\section*{How does the ammonia left after a purge respond to purge time, temperature and binding energies?}

\subsection*{Question}

I am modelling the purge that follows a saturating ammonia pulse in an atomic layer deposition cycle, on a flat surface of disordered silicon nitride. I represent the disorder by a band of desorption energies, uniform between $E_{\min}$ and $E_{\max}=E_{\min}+W$. The parameters of my model surface are assumed round values: $E_{\min}=1.4$ eV, $W=0.8$ eV and a desorption prefactor $\nu=1.0 \times 10^{13}\ \mathrm{s^{-1}}$. The purge lasts $t=5$ s at $T=600$ K.

With a single desorption energy the retained fraction decays exponentially, so doubling the purge squares it. What replaces that rule for a band? I would like the sign and size of the change in the retained fraction when I make one of these changes and hold the rest fixed:

\begin{enumerate}
\item I double the purge time.
\item I assume a prefactor ten times smaller.
\item I raise the temperature by $\Delta T=25$ K.
\item I shift the whole band upward by an assumed $\Delta E=0.05$ eV.
\item I widen the band to an assumed $W'=1.0$ eV, keeping either its lower edge or its centre in place.
\end{enumerate}

Can the answers be seen before integrating, and how far can the changes be pushed? And what happens if the pulse falls short of saturation?

\subsection*{Answer}

The purge empties the band from the bottom up, behind a front whose energy grows as $kT\ln t$. While that front is well inside the band, the retained fraction is the share of the band above it. Each of your five changes moves either the front or the band, and doubling the purge subtracts a fixed amount, $(kT/W)\ln 2$. All numbers below belong to your model surface.

\subsubsection*{Premises and signs}

Let $E>0$ be the activation energy for desorption of one molecule and $k$ the Boltzmann constant. Each site holds one ammonia molecule at the start of the purge. The sites empty independently by first-order desorption at the rate $\nu e^{-E/kT}$. The prefactor is the same for all sites, and neither $\nu$ nor $E$ depends on temperature or coverage. The temperature is constant during the purge. Molecules do not readsorb, hop between sites or react.

A site of energy $E$ is then still occupied at time $t$ with probability
\begin{equation}
S(E)=\exp\left(-\nu t\,e^{-E/kT}\right).
\label{eq:survival}
\end{equation}
The retained fraction $\theta$, counted per site, is the average of $S$ over the band. With $E=E_{\min}+Wx$,
\begin{equation}
\theta=\frac{1}{W}\int_{E_{\min}}^{E_{\max}}S(E)\,dE
=\int_0^1\exp\left[-\nu t\,e^{-(E_{\min}+Wx)/kT}\right]dx .
\label{eq:average}
\end{equation}

At each $x>0$ the last integrand falls when $t$, $\nu$ or $T$ rises, and it rises with $E_{\min}$ and with $W$. A longer or hotter purge therefore retains less. A smaller prefactor, an upward shift of the band and a widening at fixed lower edge each retain more. Widening at fixed centre weakens half of the sites and strengthens the other half, so its sign needs a further argument.

\subsubsection*{Sizes by reasoning}

The site whose mean residence time equals the purge time has the energy
\begin{equation}
E_*=kT\ln(\nu t),
\label{eq:estar}
\end{equation}
and in terms of it $S=\exp[-e^{-(E-E_*)/kT}]$. This is a rounded step, whose shape depends on $kT$ and whose position is $E_*$. At $3kT$ below $E_*$ the survival probability is $1.9 \times 10^{-9}$, and at $3kT$ above it is $0.951$.

Your conditions give $kT=0.0517$ eV and $E_*=1.63$ eV, and the band is $15.5$ times as wide as $kT$. As a first estimate, replace the rounded step by a sharp one, with all sites below $E_*$ empty and all sites above it full:
\begin{equation}
\theta_*=\frac{E_{\max}-E_*}{W}=0.711.
\label{eq:step}
\end{equation}
Raising the front by some energy lowers the retained fraction by that energy divided by $W$. This gives the following predictions.

\textbf{Time.} Doubling $t$ raises the front by $kT\ln 2$, wherever it stood before. The estimated change is $-0.045$.

\textbf{Prefactor.} The front depends on the product $\nu t$, so a tenfold smaller prefactor acts as a tenfold shorter purge. The front drops by $kT\ln 10$, and the estimated change is $+0.149$.

\textbf{Temperature.} The front energy is proportional to $T$, with the factor $k\ln(\nu t)$, and here $\ln(\nu t)=31.5$. Heating raises the front by $k\,\Delta T\ln(\nu t)$, for an estimated change of $-0.085$. This is a larger loss than doubling the time produces.

\textbf{Shift of the band.} The front stays in place and a slice of width $\Delta E$ is carried across it. The estimated change is $\Delta E/W=+0.062$.

\textbf{Width.} With the lower edge fixed, the emptied interval from $E_{\min}$ to $E_*$ keeps its length and becomes a smaller share of the band, so the lost fraction shrinks by the factor $W/W'$. With the centre fixed, it is the interval between front and centre that keeps its length, so $\theta$ is drawn toward $1/2$. Your surface retains more than half, and the two ways of widening should therefore act in opposite directions.

\subsubsection*{The retained fraction by calculation}

Define the width in thermal units, and the purge time in units of the residence times at the two band edges:
\begin{equation}
w=\frac{W}{kT},\qquad a=\nu t\,e^{-E_{\min}/kT},\qquad b=\nu t\,e^{-E_{\max}/kT}=a\,e^{-w}.
\label{eq:ab}
\end{equation}
Substitute $u=\nu t\,e^{-E/kT}$ in \eqref{eq:average}, so that $dE=-kT\,du/u$. The lower band edge maps to $u=a$ and the upper one to $u=b$:
\begin{equation}
\theta=\frac{1}{w}\int_b^a\frac{e^{-u}}{u}\,du=\frac{\mathrm{E}_1(b)-\mathrm{E}_1(a)}{w},
\label{eq:closed}
\end{equation}
where $\mathrm{E}_1(z)=\int_z^\infty e^{-u}\,du/u$ is the exponential integral. For $z>0$ it obeys the identity
\begin{equation}
\mathrm{E}_1(z)=-\gamma-\ln z+\mathrm{Ein}(z),\qquad
\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du ,
\label{eq:identity}
\end{equation}
with Euler's constant $\gamma=0.5772$. Apply this to $\mathrm{E}_1(b)$ and use $\ln b=\ln(\nu t)-E_{\min}/kT-w$. The result is $\theta=\theta_{\log}+R$, with the logarithmic law
\begin{equation}
\theta_{\log}=1-\frac{kT}{W}\left[\ln(\nu t)-\frac{E_{\min}}{kT}+\gamma\right]
\label{eq:log}
\end{equation}
and the remainder $R=[\mathrm{Ein}(b)-\mathrm{E}_1(a)]/w$.

Since $0<1-e^{-u}<u$, we have $0<\mathrm{Ein}(b)<b$. Replacing $1/u$ by $1/a$ in the integral for $\mathrm{E}_1(a)$ gives $0<\mathrm{E}_1(a)<e^{-a}/a$. Hence
\begin{equation}
-\frac{e^{-a}}{a\,w}<R<\frac{b}{w}.
\label{eq:bound}
\end{equation}
The law thus holds for $a\gg1$ and $b\ll1$: the weakest sites have had time to empty and the strongest have not. As a definite meaning of ``well inside the band'', take $a\ge3$ and $b\le1/50$. Because $e^{-3}/3<1/50$, this guarantees $|R|<1/(50w)$.

For your surface and temperature, that window runs from $t=0.17$ s to $t=6000$ s, and the error within it is below $0.0013$. Your purge has $a=87.0$ and $b=1.66 \times 10^{-5}$. It retains $\theta_{\log}=0.6741$, with a remainder of $1.1 \times 10^{-6}$.

Equation \eqref{eq:log} can be written in the form of the step estimate:
\begin{equation}
\theta_{\log}=\frac{E_{\max}-E_f}{W},\qquad E_f=kT\Lambda,\qquad \Lambda=\ln(\nu t)+\gamma .
\label{eq:front}
\end{equation}
The rounding of the step places the effective front $\gamma kT$ above $E_*$, at $E_f=1.66$ eV. It lowers the retained fraction by $\gamma kT/W=0.037$. This offset cancels from any change that leaves $T$ and $W$ fixed, so the step estimates for time, prefactor and band shift carry over unaltered.

Writing the logarithmic law as a step with a shifted front makes it a straight line in $\ln t$, parallel to the sharp-step estimate and 0.037 below it while $E_*$ lies in the band. The plot compares both with the exact result \eqref{eq:closed} as the purge time varies, for your band and prefactor at $T=600$ K. Between the marked limits $a=3$ and $b=1/50$ the law is indistinguishable from the exact curve; well outside them the exact curve levels off at 1 and at 0, while the law runs on to impossible values.

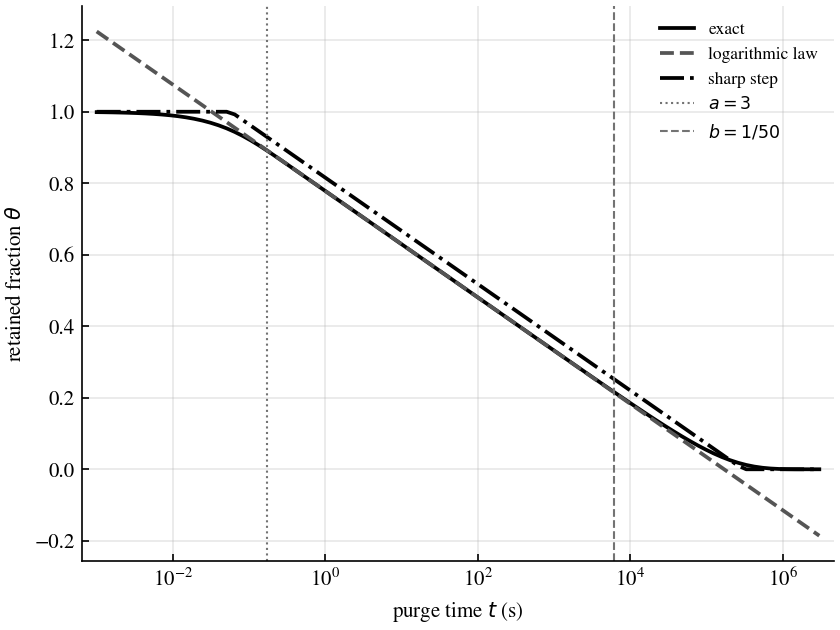

\subsubsection*{The responses}

The finite changes below follow from \eqref{eq:front}, provided that the initial and final conditions both lie in the window. All five of your changes meet this condition.

\textbf{Time and prefactor.} Multiplying the product $\nu t$ by a factor $r$ gives
\begin{equation}
\Delta\theta=-\frac{kT}{W}\ln r .
\label{eq:time}
\end{equation}
Each doubling costs $0.0448$ of a full layer. A surface with a single desorption energy and the same retained fraction would lose $\theta-\theta^2=0.220$ on the first doubling. On the band the loss is smaller, because most of the survivors have residence times far longer than the purge.

Differentiating \eqref{eq:closed} gives the desorption rate per site at any time:
\begin{equation}
-\frac{d\theta}{dt}=\frac{kT}{Wt}\left(e^{-b}-e^{-a}\right).
\label{eq:rate}
\end{equation}
The bracket lies between 0 and 1, so no doubling of the purge, inside or outside the window, removes more than $(kT/W)\ln2$. For $a\gg1$ and $b\ll1$ the bracket tends to 1, and the rate becomes $kT/(Wt)$, which contains neither $\nu$ nor $E_{\min}$. At the end of your purge the rate is $0.0129\ \mathrm{s^{-1}}$. The tenfold smaller prefactor raises the coverage by $0.149$, yet multiplies this rate by $0.9998$: the front has moved to other sites, but their number per unit energy is the same.

\textbf{Temperature.} At fixed $\nu t$ the law is linear in $T$:
\begin{equation}
\Delta\theta=-\frac{k\,\Delta T}{W}\,\Lambda .
\label{eq:temp}
\end{equation}
Comparing with \eqref{eq:time}, a small relative change of temperature is $\Lambda=32.1$ times as effective as the same relative change of time. Your heating step removes as much as lengthening the purge at the original temperature by the factor $\exp(\Lambda\,\Delta T/T)=3.81$.

To keep the retained fraction fixed at another temperature $T_2$, keep $E_f$ fixed. Solving \eqref{eq:front} for the time gives $t=\nu^{-1}\exp(E_f/kT-\gamma)$, and so
\begin{equation}
\frac{t_2}{t}=\exp\left[\frac{E_f}{k}\left(\frac{1}{T_2}-\frac{1}{T}\right)\right],\qquad E_f=E_{\max}-\theta_{\log}W .
\label{eq:compensate}
\end{equation}
Cooling to $575$ K calls for a purge of $20.2$ s. The time needed to reach a given coverage follows an Arrhenius law, with an activation energy that rises linearly as the target coverage is lowered.

\textbf{Position and width of the band.} The front $E_f$ does not depend on the band parameters. With the centre $E_c=E_{\min}+W/2$, equation \eqref{eq:front} reads $1-\theta_{\log}=(E_f-E_{\min})/W$ or, equivalently, $\theta_{\log}-1/2=(E_c-E_f)/W$. Therefore
\begin{align}
\Delta\theta&=\frac{\Delta E}{W} &&\text{(rigid shift)},\label{eq:shift}\\
\Delta\theta&=\left(1-\theta_{\log}\right)\left(1-\frac{W}{W'}\right) &&\text{(fixed lower edge)},\label{eq:edge}\\
\Delta\theta&=-\left(\theta_{\log}-\frac12\right)\left(1-\frac{W}{W'}\right) &&\text{(fixed centre)},\label{eq:centre}
\end{align}
where $\theta_{\log}$ is the value before the change. The last response changes sign when the front passes the centre, at
\begin{equation}
t_c=\nu^{-1}\exp\left(\frac{E_c}{kT}-\gamma\right)=74\ \mathrm{s},
\label{eq:cross}
\end{equation}
which lies in the window. More disorder at the same mean energy lowers the retention after a shorter purge and raises it after a longer one.

The table lists $\Delta\theta$ from the sharp step \eqref{eq:step}, from the logarithmic law \eqref{eq:log}, and from numerical integration of \eqref{eq:average}.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Sharp step & Logarithmic law & Integral\\
\hline
Purge time doubled & $-0.0448$ & $-0.0448$ & $-0.0448$\\
Prefactor divided by 10 & $+0.1488$ & $+0.1488$ & $+0.1488$\\
Temperature up by $25$ K & $-0.0849$ & $-0.0865$ & $-0.0865$\\
Band up by $0.05$ eV & $+0.0625$ & $+0.0625$ & $+0.0625$\\
Wider, lower edge fixed & $+0.0577$ & $+0.0652$ & $+0.0652$\\
Wider, centre fixed & $-0.0423$ & $-0.0348$ & $-0.0348$\\
\hline
\end{tabular}
\end{center}

The sharp step gives the right sign in all six rows. The logarithmic law reproduces each integrated change to better than one part in a thousand.

\subsubsection*{A change that drives the front out of the band}

Raise the temperature to $850$ K at the original purge time. The effective front moves to $2.35$ eV, above $E_{\max}=2.20$ eV, and \eqref{eq:log} returns the impossible value $-0.191$. Now $b=4.52$, so the premise $b\ll1$ is violated and even the strongest sites are emptying. Equation \eqref{eq:closed} still applies, and the bound on the exponential integral gives
\begin{equation}
0<\theta<\frac{\mathrm{E}_1(b)}{w}<\frac{e^{-b}}{w\,b}.
\label{eq:tail}
\end{equation}
The retained fraction is $1.9 \times 10^{-4}$, against an upper bound of $2.2 \times 10^{-4}$. Since $b$ is proportional to $t$, the remaining ammonia is bounded by a decaying exponential whose time constant is the residence time of the strongest sites.

\subsubsection*{A pulse that falls short of saturation}

Return to the original conditions and let the pulse fill a fraction $f=0.9$ of the sites. The response depends on which sites stay empty.

If every site is filled with the same probability $f$, the integrand of \eqref{eq:average} is multiplied by $f$. The retained fraction then changes by $-(1-f)\,\theta=-0.0674$.

If instead the empty sites are the weakest ones, the missing molecules are those between $E_{\min}$ and $E_0=E_{\min}+(1-f)W=1.48$ eV. This interval lies below the front, so the purge would have emptied it in any case, and the response should be far smaller. Because $S$ increases with $E$,
\begin{equation}
|\Delta\theta|=\frac{1}{W}\int_{E_{\min}}^{E_0}S(E)\,dE<(1-f)\,S(E_0)=9.1 \times 10^{-10}.
\label{eq:fill}
\end{equation}
A shortfall spread evenly over the band thus survives the purge in proportion, while the same shortfall confined to sites well below the front is erased by it.